**Student:** Here is my problem. Diamond, a Bethe lattice and a clathrate each give every atom four bonds. The Weaire–Thorpe model contains couplings and no ring statistics. So if I swap one network for another, the gap should not respond.

**Lecturer:** Let's make that a question. Start from the diamond network and predict the sign and size of the gap change when

1. the network becomes a Bethe lattice, which has no rings;
2. it becomes a clathrate with fivefold rings;
3. on the Bethe lattice, the bond coupling grows;
4. on the Bethe lattice, the intra-atomic coupling grows instead.

The model has four orthonormal hybrids per atom, with the hybrid energy as zero. $V_1=-u$ couples each pair of hybrids on an atom, and $V_2=-v$ couples the two hybrids of a bond, with $u,v>0$. Four electrons per atom fill two of the four levels per atom, counting spin. Assume $u=$ 1.0 eV and $v=$ 3.0 eV. All gaps below belong to this model.

**Student:** And where would topology enter?

**Lecturer:** Let $P$ project each atom onto the equal mixture of its hybrids, and let $B$ swap the two hybrids of every bond. Then

$$H=-V_1+4V_1P+V_2B,\qquad B^2=1.$$

Take an eigenvector of the adjacency matrix, $Aa=\varepsilon a$, and put $a_i/2$ on each hybrid of atom $i$. Call this state $\varphi$. Averaging $B\varphi$ over an atom gives $PB\varphi=(\varepsilon/4)\varphi$, so

$$(H+V_1)\varphi=4V_1\varphi+V_2B\varphi,\qquad (H+V_1)B\varphi=(V_1\varepsilon+V_2)\varphi.$$

This two-state problem has the energies

$$E_\pm=-u\pm S,\qquad S(\varepsilon)=\sqrt{4u^2+v^2+uv\,\varepsilon}.$$

Topology enters through $\varepsilon$. On an infinite network, $\varepsilon$ runs over the spectrum of $A$, and states are counted per atom.

**Student:** That is two levels per atom. You owe me two more.

**Lecturer:** States orthogonal to all $\varphi$ and $B\varphi$ have $P\psi=0$ and can be chosen with $B\psi=\pm\psi$. Their energies are $u\mp v$, whatever the network. The trace of $B$ vanishes, both in total and within each pair $\varphi,B\varphi$, so the two flat levels hold one state per atom each. At $\varepsilon=\pm4$ the pair shrinks to one state, because $B\varphi=\pm\varphi$. The trace then requires one extra flat state with $B=\mp1$, and its energy is that of the missing root.

**Student:** Which levels bound the gap?

**Lecturer:** Summing over bonds,

$$\sum_{\text{bonds}}|a_i\pm a_j|^2=(4\pm\varepsilon)\sum_i|a_i|^2\ge0,$$

so $|\varepsilon|\le4$ and $|v-2u|\le S\le v+2u$. The order is therefore

$$-u-S\;\le\;u-v\;\le\;-u+S\;\le\;u+v.$$

The first two families are filled. The gap runs from the flat level $u-v$ to the lowest $E_+$:

$$G=d+\sqrt{d^2+uv\,(4+\varepsilon_{\min})},\qquad d=v-2u.$$

Hence $G\ge\max(0,\,2v-4u)$ for every fourfold network. Topology cannot push the gap below this bound, but it can lift the gap above it.

**Student:** Then change 1 does nothing. Diamond has even rings, so I alternate the sign of $a_i$ from atom to atom and get $\varepsilon=-4$. A Bethe lattice has no rings to stop me doing the same.

**Lecturer:** The alternating pattern does satisfy the local equation. But shell $n\ge1$ around an atom holds $4\cdot3^{n-1}$ atoms, so the weight of your pattern triples from shell to shell. To find the spectrum, use normalised shell states. $A$ links shells 0 and 1 with strength 2, and later neighbouring shells with strength $\sqrt3$. Far out, waves on this chain have

$$\varepsilon=2\sqrt3\cos\theta.$$

A state outside that band would decay as $t^n$ with $|t|<1$. The equations at shells 0 and 1 then demand $t^2=3$, a contradiction. All atoms are equivalent, so this chain gives the whole spectrum, and $\varepsilon_{\min}=-2\sqrt3$.

**Student:** So $4+\varepsilon_{\min}$ becomes positive, the flat valence top stays put, and the conduction edge rises. The gap grows.

**Lecturer:** Now the size. Diamond has $G=2d=$ 2 eV. The Bethe lattice has $G=$ 2.61 eV, an increase of 0.615 eV.

**Student:** For change 2, an odd ring forbids perfect alternation. That gives me a sign, but surely no size without diagonalising the clathrate.

**Lecturer:** It gives a guaranteed size. Assume a periodic clathrate network in which each pair of bonds at an atom belongs to one ring. Each atom then lies on six rings and each bond on three. Assume also that at least five of the six rings at every atom are fivefold and any other is sixfold. Around one fivefold ring,

$$\sum_{\text{ring}}|a_i+a_j|^2\ge\kappa\sum_{\text{ring}}|a_i|^2,\qquad \kappa=2-2\cos\frac{\pi}{5}.$$

This $\kappa$ is the smallest of the ring's eigenvalues $2+2\cos(2\pi m/5)$. Now add all rings, per cell for a Bloch wave. Each bond is counted three times, and each atom appears in at least five fivefold rings. Sixfold rings contribute nothing negative. Therefore

$$3(4+\varepsilon)\ge5\kappa,\qquad \varepsilon_{\min}\ge-4+\frac{5\kappa}{3}.$$

The right-hand side is −3.36, against −3.46 for the Bethe lattice. The clathrate gap is at least 2.71 eV, so it exceeds diamond's by at least 0.706 eV.

**Student:** So this clathrate has a larger gap than the network with no rings at all. Fine. For change 3, let $v$ rise to 3.3 eV on the Bethe lattice. Diamond's gap is $2v-4u$, so I predict twice the increase in $v$.

**Lecturer:** Your sign is right, but your size is too large. The flat level falls by the full increase in $v$. The conduction edge moves at the rate $\partial S/\partial v$, and

$$S^2\left[1-\left(\frac{\partial S}{\partial v}\right)^2\right]=u^2\left(4-\frac{\varepsilon^2}{4}\right)>0\quad\text{for }|\varepsilon|<4.$$

That rate lies between $-1$ and $1$, so the gap grows at a rate between 0 and 2. The calculation gives a rise of 0.545 eV, while diamond gains 0.600 eV.

**Student:** Change 4, then. Put $v$ back and raise $u$ to 1.8 eV. Now $2u>v$ and $d$ is negative. Surely both gaps close.

**Lecturer:** Diamond's does, since $G=d+|d|=0$. On the Bethe lattice the square root exceeds $|d|$, because $uv(4+\varepsilon_{\min})>0$. The gap shrinks but stays open. For the rate,

$$S^2\left[4-\left(\frac{\partial S}{\partial u}\right)^2\right]=v^2\left(4-\frac{\varepsilon^2}{4}\right)>0,$$

so $\partial G/\partial u=-2+\partial S/\partial u$ lies between $-4$ and 0. The gap falls from 2.61 eV to 1.20 eV.

Diamond's gap closes at $2u=v$ and stays closed, while the Bethe lattice's gap and the clathrate's lower bound shrink but remain positive throughout the plotted range. The curves show $G$ against $u$, with $v$ held at 3.0 eV.

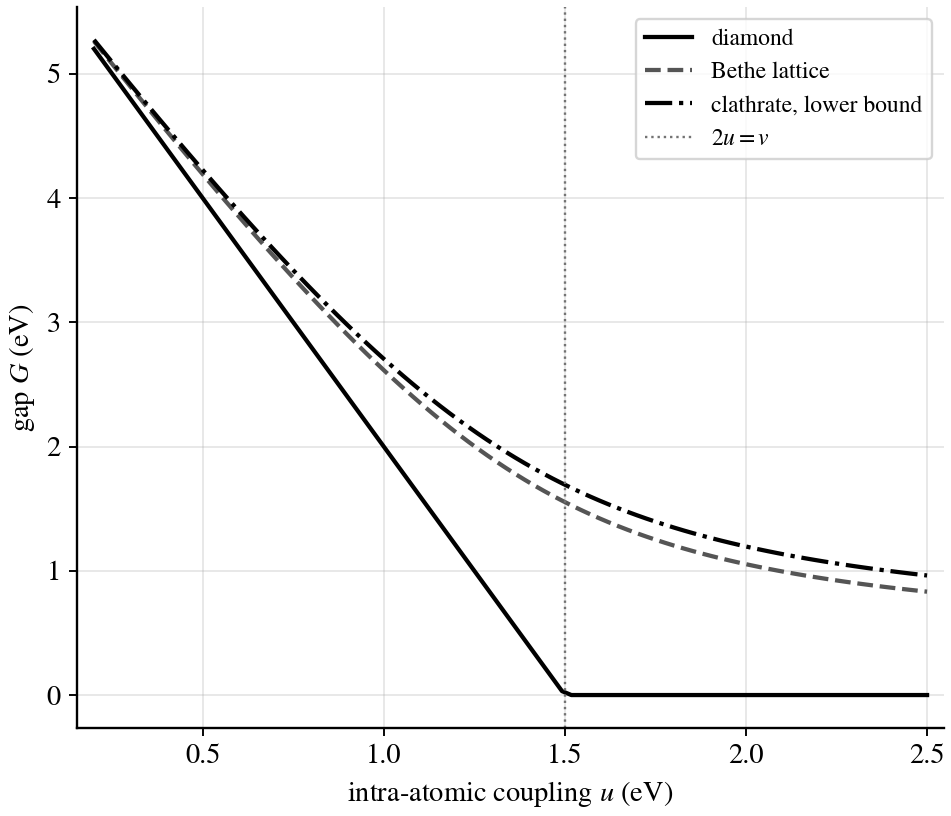

**Student:** Let me collect the answers.

| Change | Gap before (eV) | Gap after (eV) | Response (eV) |
|---|---:|---:|---:|
| 1. Diamond to Bethe lattice | 2 | 2.61 | rises by 0.615 |
| 2. Diamond to clathrate | 2 | at least 2.71 | rises by at least 0.706 |
| 3. Larger $v$, Bethe lattice | 2.61 | 3.16 | rises by 0.545 |
| 4. Larger $u$, Bethe lattice | 2.61 | 1.20 | falls by 1.41 |

My mistake was to read a lower bound as the gap itself. The couplings set the bound, and for given couplings $\varepsilon_{\min}$ decides how far above it the gap lies.